# Jacobi–Anger expansion and the sideband sum rule: dynamic localisation in a superlattice

## Problem

A GaAs/AlGaAs superlattice is modelled as an infinite chain of quantum wells at positions $x_l=ld$, with one orthonormal state $|l\rangle$ in each well and a position operator that is diagonal in these states. The period $d$ = 10 nm and the miniband width $\Delta$ = 20 meV are assumed parameters, so every number below belongs to the model. A single electron of charge $-q$, with $q>0$, moves along the chain. The model contains no scattering and no second miniband.

From $t=0$ on, a uniform field $F(t)=F_0\cos\omega t$ of frequency $\omega/2\pi$ = 2 THz acts along the chain, $F_0$ being the amplitude inside the structure. The potential energy in well $l$ is $+qF(t)\,ld$, and the Hamiltonian is

$$H(t)=-\frac{\Delta}{4}\sum_l\Big(|l+1\rangle\langle l|+|l\rangle\langle l+1|\Big)+qF(t)\,d\sum_l l\,|l\rangle\langle l|. \tag{1}$$

The Bessel functions of integer order are defined as the Laurent coefficients of the generating function

$$G(z,s)=\exp\!\Big[\frac z2\Big(s-\frac1s\Big)\Big]=\sum_{n=-\infty}^{\infty}J_n(z)\,s^n,\qquad s\neq0. \tag{2}$$

**(a)** Derive from (2) the Fourier series of $\exp(iz\sin\theta)$, Bessel's integral for $J_n(z)$ and the sum rule for $J_n^2(z)$.

**(b)** Find the width of the driven miniband and the smallest amplitude $F_0$ at which it vanishes.

**(c)** At that amplitude, find the weights of the sidebands of the coupling between wells, and the number of orders needed to hold 99 % of the total weight.

**(d)** The electron starts in well $l=0$. Find its root-mean-square displacement after $N$ = 10 periods with no field, with the amplitude of (b), and with an amplitude 2 % higher. With the amplitude of (b), find it also after half a period.

**(e)** Add a static field to the drive of (b). Find the static fields that restore a band, and the widths of these bands.

**(f)** With no static field, add a coupling $-\Delta'/4$ between second neighbours, with an assumed $\Delta'$ = 1 meV. Find the width that remains at the amplitude of (b).

## Solution

### (a) The three identities

**Why the terms may be reordered.** The generating function is the product of two exponential series,

$$G=e^{zs/2}\,e^{-z/(2s)}=\sum_{p=0}^\infty\sum_{r=0}^\infty\frac{(-1)^r}{p!\,r!}\Big(\frac z2\Big)^{p+r}s^{\,p-r}.$$

The moduli of the terms add up to $\exp[\tfrac12|z|(|s|+1/|s|)]$, which is finite for $s\ne0$. The double series therefore converges absolutely and may be summed in any order. Collecting the terms with $p-r=n\ge0$ gives

$$J_n(z)=\sum_{r=0}^\infty\frac{(-1)^r}{r!\,(n+r)!}\Big(\frac z2\Big)^{n+2r}. \tag{3}$$

From here on $z$ is real, and (3) makes $J_n(z)$ real as well.

**Where the negative orders come from.** The substitution $s\to-1/s$ leaves $s-1/s$ unchanged, so $\sum_n J_n s^n=\sum_n(-1)^nJ_n s^{-n}$. Laurent coefficients are unique, and hence

$$J_{-n}(z)=(-1)^nJ_n(z).$$

**What permits termwise integration and differentiation.** Since $(n+r)!\ge n!$, the series (3) gives for $n\ge0$

$$|J_{\pm n}(z)|\le\frac{(|z|/2)^n}{n!}\,e^{z^2/4}. \tag{4}$$

The factorial makes $\sum_n|n|^p|J_n|$ finite for each $p\ge0$. By the Weierstrass test, the series (2) and the series of its derivatives converge uniformly on the circle $|s|=1$.

**The expansion is the generating function on the unit circle.** For $s=e^{i\theta}$ one has $\tfrac12(s-1/s)=i\sin\theta$, and (2) becomes the Jacobi–Anger expansion

$$e^{iz\sin\theta}=\sum_{n=-\infty}^{\infty}J_n(z)\,e^{in\theta}. \tag{5}$$

Pairing $n$ with $-n$ puts the even orders into the real part and the odd orders into the imaginary part:

$$\cos(z\sin\theta)=J_0+2\sum_{r\ge1}J_{2r}\cos2r\theta,\qquad \sin(z\sin\theta)=2\sum_{r\ge0}J_{2r+1}\sin(2r+1)\theta .$$

A cosine in the exponent requires the shift $\theta\to\theta+\pi/2$, which multiplies the term of order $n$ by $i^n$:

$$e^{iz\cos\theta}=\sum_{n=-\infty}^{\infty}i^nJ_n(z)\,e^{in\theta}. \tag{6}$$

**Why Bessel's integral covers half a period.** Multiply (5) by $e^{-in\theta}/2\pi$ and integrate from $-\pi$ to $\pi$. The orthogonality of the exponentials leaves the coefficient $J_n$ on the right. On the left the phase $z\sin\theta-n\theta$ is odd in $\theta$, so its sine integrates to zero and its cosine gives twice the integral over $[0,\pi]$:

$$J_n(z)=\frac1{2\pi}\int_{-\pi}^{\pi}e^{i(z\sin\theta-n\theta)}\,d\theta=\frac1\pi\int_0^\pi\cos(n\theta-z\sin\theta)\,d\theta. \tag{7}$$

The orthogonality step requires $n$ to be an integer. For $n=0$, equation (7) says that $J_0(z)$ is the average of $e^{iz\sin\theta}$ over a period.

**Where the sum rule and its factor 2 come from.** Replacing $s$ by $1/s$ reverses the sign of the exponent in (2), so $G(z,s)\,G(z,1/s)=1$. The coefficient of $s^m$ in this product is

$$\sum_{n=-\infty}^{\infty}J_{n+m}(z)\,J_n(z)=\delta_{m0}.$$

For $m=0$ the orders $n$ and $-n$ contribute equally, because the sign $(-1)^n$ drops out of the square:

$$\sum_{n=-\infty}^{\infty}J_n^2(z)=J_0^2(z)+2\sum_{n\ge1}J_n^2(z)=1. \tag{8}$$

On the unit circle this is Parseval's theorem for a function of modulus one. For real $z$ each $J_n^2$ is non-negative, so the squares form a set of normalised weights. It follows that $|J_0|\le1$, and that $|J_n|\le1/\sqrt2$ for $n\ne0$.

**The same argument gives the spread of the weights.** Differentiating (5) with respect to $\theta$ gives $z\cos\theta\,e^{iz\sin\theta}=\sum_n nJ_ne^{in\theta}$. The squared modulus of the left side is $z^2\cos^2\theta$, with average $z^2/2$, so Parseval's theorem yields

$$\sum_{n=-\infty}^{\infty}n^2J_n^2(z)=\frac{z^2}{2}. \tag{9}$$

The first moment $\sum_n nJ_n^2$ vanishes because $J_{-n}^2=J_n^2$.

### (b) The driven miniband

**Two dimensionless numbers fix the motion.** Put $\theta=\omega t$ and

$$z=\frac{qF_0d}{\hbar\omega},\qquad \beta=\frac{\Delta}{2\hbar\omega}. \tag{10}$$

The data give a period $T=2\pi/\omega$ = 0.500 ps, a photon energy $\hbar\omega$ = 8.271 meV and $\beta$ = 1.209. For the state $\sum_lc_l|l\rangle$, the Schrödinger equation with the Hamiltonian (1) reads

$$i\frac{dc_l}{d\theta}=-\frac\beta2\,(c_{l+1}+c_{l-1})+l\,z\cos\theta\;c_l. \tag{11}$$

Without a field, the plane waves $c_l\propto e^{il\kappa}$, with $\kappa=kd$ and wave number $k$, have the energies $-\tfrac12\Delta\cos\kappa$. The coupling $-\Delta/4$ in (1) thus corresponds to a full width $\Delta$.

**How a cosine field produces a sine in the exponent.** The phase that a well accumulates is the time integral of its potential energy divided by $\hbar$, which is $lz\sin\theta$. The substitution $c_l=b_l\,e^{-ilz\sin\theta}$ removes this phase and cancels the last term of (11):

$$i\frac{db_l}{d\theta}=-\frac\beta2\Big(e^{-iz\sin\theta}\,b_{l+1}+e^{iz\sin\theta}\,b_{l-1}\Big). \tag{12}$$

The field now appears as a phase modulation of the coupling, of the form (5). The probabilities $|b_l|^2$ and $|c_l|^2$ agree at all times, and the amplitudes themselves agree after each whole period.

**Why no time ordering is needed.** The coefficients of (12) do not depend on $l$, so each plane wave $b_l=b_\kappa(\theta)\,e^{il\kappa}$ evolves separately:

$$i\frac{db_\kappa}{d\theta}=-\beta\cos(\kappa-z\sin\theta)\,b_\kappa .$$

This is a scalar equation, and $\cos(\kappa-z\sin\theta)=\mathrm{Re}\,(e^{-i\kappa}e^{iz\sin\theta})$. Its solution is

$$b_\kappa(\theta)=b_\kappa(0)\exp\!\Big\{i\beta\,\mathrm{Re}\big[e^{-i\kappa}W(\theta)\big]\Big\},\qquad W(\theta)=\int_0^\theta e^{iz\sin\theta'}\,d\theta'. \tag{13}$$

**What becomes of the oscillating terms.** Integrating (5) term by term gives

$$W(\theta)=J_0(z)\,\theta+\sum_{n\ne0}J_n(z)\,\frac{e^{in\theta}-1}{in}. \tag{14}$$

Each term of the sum vanishes at $\theta=2\pi N$, so $W(2\pi N)=2\pi NJ_0(z)$. Over one period the plane wave therefore acquires the factor $\exp(2\pi i\beta J_0\cos\kappa)$. The quasi-energy $\bar\varepsilon$ is defined by writing this factor as $e^{-i\bar\varepsilon T/\hbar}$, which fixes it up to a multiple of $\hbar\omega$. On the branch that joins the field-free band at $z=0$,

$$\bar\varepsilon(\kappa)=-\frac\Delta2J_0(z)\cos\kappa,\qquad \Delta_{\rm eff}=\Delta\,|J_0(z)|. \tag{15}$$

No expansion in $\beta$ has been made, so (15) holds for the Hamiltonian (1) at any ratio of $\Delta$ to $\hbar\omega$. By (8), the width $\Delta_{\rm eff}$ cannot exceed $\Delta$. At a zero of $J_0$ the factor gained in one period is 1 for every $\kappa$, and every initial state recurs after each period. This recurrence is dynamic localisation.

**The starting phase of the field does not change the width.** For a field $F_0\cos(\omega t+\chi)$ the phase $z\sin\theta$ is replaced by $z[\sin(\theta+\chi)-\sin\chi]$. The average of its exponential is $J_0(z)\,e^{-iz\sin\chi}$, so $\cos\kappa$ in (15) becomes $\cos(\kappa+z\sin\chi)$. The band shifts along $\kappa$ and keeps its width.

**Why the zero found is the first.** Differentiating (7) at $n=0$ gives

$$J_0'(z)=-\frac1\pi\int_0^\pi\sin\theta\,\sin(z\sin\theta)\,d\theta=-J_1(z).$$

The last equality is (7) at $n=1$, where the remaining term $\cos\theta\cos(z\sin\theta)$ is odd about $\theta=\pi/2$ and integrates to zero. For $0<z<\pi$ the integrand shown is positive inside the interval of integration, so $J_0$ falls monotonically from $J_0(0)=1$ over that range. The series (3) gives $J_0(2)$ = 0.224 and $J_0(3)$ = −0.260, and the first zero $z_0$ therefore lies between 2 and 3. Newton's iteration $z\to z+J_0(z)/J_1(z)$, started at $5/2$, gives 2.4027 and then 2.4048. To five figures, $z_0$ = 2.4048.

**The amplitude.** Solving (10) for the field, with $\hbar\omega/q$ expressed as a voltage, gives

$$F_0=\frac{z_0\,\hbar\omega}{qd}=\frac{2.4048\times 8.271\ \text{mV}}{10\ \text{nm}}=1.99\ \text{mV/nm}=19.9\ \text{kV/cm}.$$

The peak energy step between neighbouring wells is $qF_0d$ = 19.9 meV. The amplitude is proportional to $\omega/d$ and independent of $\Delta$. The amplitudes $c_l$ of a plane wave have the instantaneous wave number $k-(z_0/d)\sin\omega t$, whose excursion is 0.765 times the half-width $\pi/d$ of the Brillouin zone.

### (c) The sidebands

**What the weights measure.** In (12) the coupling that carries the electron from a well to its right-hand neighbour is, in energy units,

$$-\frac\Delta4\,e^{iz\sin\omega t}=-\frac\Delta4\sum_nJ_n(z)\,e^{in\omega t}.$$

The term of order $n$ is called the $n$th sideband, and $J_n^2$ is its weight. The sum rule (8) states that the squared couplings of all orders add up to $(\Delta/4)^2$ at every amplitude. At $z_0$ the static term has zero weight, so the orders $n\neq0$ carry all of it and $\sum_{n\ge1}J_n^2(z_0)=1/2$.

**The numbers.** Let $S_M=\sum_{|n|\le M}J_n^2$ be the weight up to order $M$. The series (3) at $z_0$ gives:

| $n$ | $J_n(z_0)$ | weight of the orders $\pm n$ | $S_n$ |
|---|---|---|---|
| 0 | 0 | 0 | 0 |
| 1 | 0.5191 | 0.53903 | 0.53903 |
| 2 | 0.4318 | 0.37282 | 0.91185 |
| 3 | 0.1990 | 0.07920 | 0.99105 |
| 4 | 0.0647 | 0.00838 | 0.99944 |
| 5 | 0.0164 | 0.00054 | 0.99998 |

The total first exceeds 99 % when the orders up to $|n|=3$ are included.

**The sum rule supplies the truncation error.** If (5) is cut off at $|n|\le M$, the mean squared modulus of the remainder is $\sum_{|n|>M}J_n^2$ by Parseval's theorem. By (8) this equals $1-S_M$, so it follows from the terms that were kept. For $M=3$ it is 0.0089.

**The spread in energy.** By (9) the root-mean-square order is $z_0/\sqrt2$ = 1.70. Multiplying by $\hbar\omega$ gives $qF_0d/\sqrt2$ = 14.1 meV, which is the root-mean-square value of the energy step $qF(t)d$ between neighbouring wells.

### (d) An electron that starts in one well

**The expansion is used a second time, now in the wave number.** The initial state $b_l(0)=\delta_{l0}$ contains all plane waves with equal amplitude. Write $W=|W|e^{i\varphi}$, so that $\mathrm{Re}(e^{-i\kappa}W)=|W|\cos(\kappa-\varphi)$. Superposing the solutions (13) gives

$$b_l(\theta)=\frac1{2\pi}\int_{-\pi}^{\pi}e^{il\kappa}\,e^{i\beta|W|\cos(\kappa-\varphi)}\,d\kappa .$$

Expand the second factor with (6). The integral selects the order $n=-l$, and $i^{-l}J_{-l}=i^lJ_l$, so that

$$b_l=i^l\,e^{il\varphi}J_l\big(\beta|W|\big),\qquad P_l=|c_l|^2=J_l^2\big(\beta|W(\theta)|\big). \tag{16}$$

The order of the Bessel function now labels the well, and its argument is $\beta|W|$ in place of $z$. With this argument the sum rule (8) is the conservation of probability, $\sum_lP_l=1$. The mean displacement is zero because $P_{-l}=P_l$, and (9) gives the root-mean-square displacement

$$\sigma(\theta)=d\Big(\sum_ll^2P_l\Big)^{1/2}=\frac{\beta d}{\sqrt2}\,|W(\theta)|,\qquad \sigma(2\pi N)=\sqrt2\,\pi N\beta d\,|J_0(z)|. \tag{17}$$

**No field.** The 10 periods last 5 ps. With $J_0(0)=1$, equation (17) gives

$$\sigma=\sqrt2\,\pi\times 10\times 1.209\times 10\ \text{nm}=537\ \text{nm}.$$

**At the first zero.** Here $W(2\pi N)=0$, so $\sigma=0$ and $P_0=1$ after each whole period.

**Slightly above the first zero.** An amplitude higher by the fraction $\eta$ = 2 % gives $z$ = 2.453 and $J_0(z)$ = −0.0247. The first-order Taylor term about $z_0$ is $-\eta z_0J_1(z_0)$ = −0.0250. The negative sign inverts the band (15), whose minimum moves from $\kappa=0$ to $\kappa=\pi$. The width is $\Delta_{\rm eff}$ = 0.494 meV, and the displacement after 10 periods is $\sigma$ = 13.3 nm. By (17) it grows in proportion to $N$ whenever $J_0(z)\ne0$.

**The electron moves between recurrences.** At $\theta=\pi$ the factor $e^{in\pi}-1$ in (14) is zero for even $n$ and $-2$ for odd $n$. For odd $n$ the orders $n$ and $-n$ contribute equally, so

$$W(\pi)=\pi J_0(z)+4i\Big(J_1+\frac{J_3}{3}+\frac{J_5}{5}+\dots\Big).$$

At $z_0$ this gives $|W(\pi)|$ = 2.355 and $\beta|W(\pi)|$ = 2.848. After half a period the displacement is therefore $\sigma$ = 20.1 nm, and the probability of finding the electron in its starting well is $P_0$ = 0.042.

**The displacement stays bounded at all times.** By (13), $|dW/d\theta|=1$. At $z_0$ the point $W(\theta)$ thus runs round a closed curve of length $2\pi$ through the origin, and no point of such a curve is farther than $\pi$ from the origin. Hence $\sigma\le\pi\beta d/\sqrt2$ = 26.9 nm.

### (e) A static field selects one sideband

**The resonance condition.** Add a static field $F_s$ and put $\nu=qF_sd/\hbar\omega$. The phase $z\sin\theta$ in (12) and (13) becomes $\nu\theta+z\sin\theta$, while (16) and the first form of (17) keep their shape. With (5),

$$W(\theta)=\sum_nJ_n(z)\int_0^\theta e^{i(n+\nu)\theta'}\,d\theta'.$$

If $\nu$ is not an integer, each integral has a modulus of at most $2/|n+\nu|$. The sum is then bounded because of (4), and so is $\sigma$. If $\nu$ is an integer $m$, the term $n=-m$ grows linearly and the others vanish after whole periods, so $W(2\pi N)=2\pi NJ_{-m}(z)$.

**The sum rule as a statement about band widths.** For integer $m$ the phase factor $e^{-il(m\theta+z\sin\theta)}$ that relates $c_l$ to $b_l$ is again 1 after each period. The steps that led to (15) now give $\bar\varepsilon=-\tfrac12\Delta\,(-1)^mJ_m(z)\cos\kappa$, and with (8)

$$\Delta_m=\Delta\,|J_m(z)|,\qquad \sum_{m=-\infty}^{\infty}\Delta_m^2=\Delta^2. \tag{18}$$

Negative $m$ stands for the reversed static field. At $z_0$ the unbiased width $\Delta_0$ is zero, and the first three resonances are:

| $m$ | $F_s=m\hbar\omega/qd$ (kV/cm) | $\Delta_m$ (meV) |
|---|---|---|
| 1 | 8.27 | 10.4 |
| 2 | 16.5 | 8.64 |
| 3 | 24.8 | 3.98 |

These widths and their three partners at negative $m$ add in quadrature to $\Delta\sqrt{S_3}$ = 19.91 meV, out of the total of 20 meV that (18) requires.

The amplitude $F_0$ is varied in the figure, which shows $\Delta\,J_m(z)$ for $m=0$ to 3 at fixed $\Delta$ = 20 meV, $d$ = 10 nm and $\omega/2\pi$ = 2 THz. The modulus of each curve is the width $\Delta_m$ in the static field $F_s=m\hbar\omega/qd$, and a change of sign inverts the band. At $F_0$ = 19.9 kV/cm, where $z=z_0$, the curve for no static field passes through zero, while the other three take the widths listed in the table.

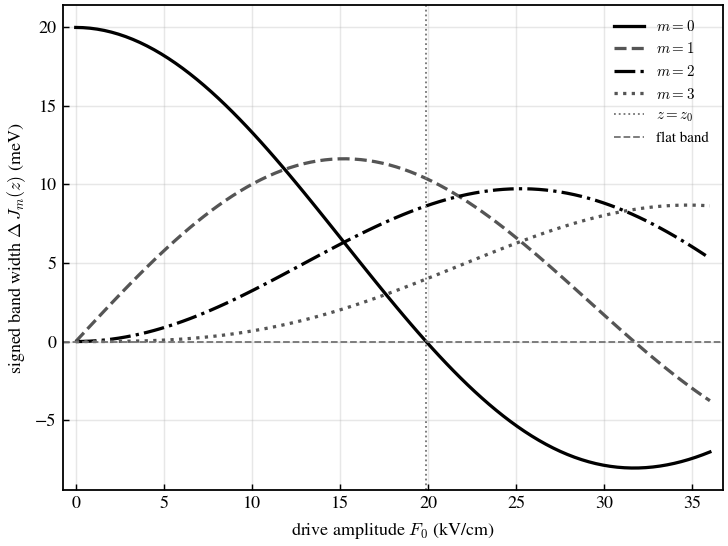

### (f) Coupling between second neighbours

**A hop over two wells doubles the argument.** The added term in the Hamiltonian is $-\tfrac14\Delta'\sum_l\big(|l+2\rangle\langle l|+|l\rangle\langle l+2|\big)$. Under the substitution that led to (12) its two parts acquire the factors $e^{\pm2iz\sin\theta}$. The plane waves still evolve separately, with the additional energy $-\tfrac12\Delta'\cos(2\kappa-2z\sin\theta)$. Averaging over a period with (7) gives

$$\bar\varepsilon(\kappa)=-\frac\Delta2J_0(z)\cos\kappa-\frac{\Delta'}{2}J_0(2z)\cos2\kappa .$$

**The remaining width.** The functions $\cos\kappa$ and $\cos2\kappa$ are linearly independent, so for $\Delta'\neq0$ a flat band requires $J_0(z)$ and $J_0(2z)$ to vanish together. At the first zero, $J_0(2z_0)$ = −0.238, and this condition is not met. The first term vanishes there, and the second leaves the width

$$\Delta'\,|J_0(2z_0)|=1\ \text{meV}\times 0.238=0.238\ \text{meV}.$$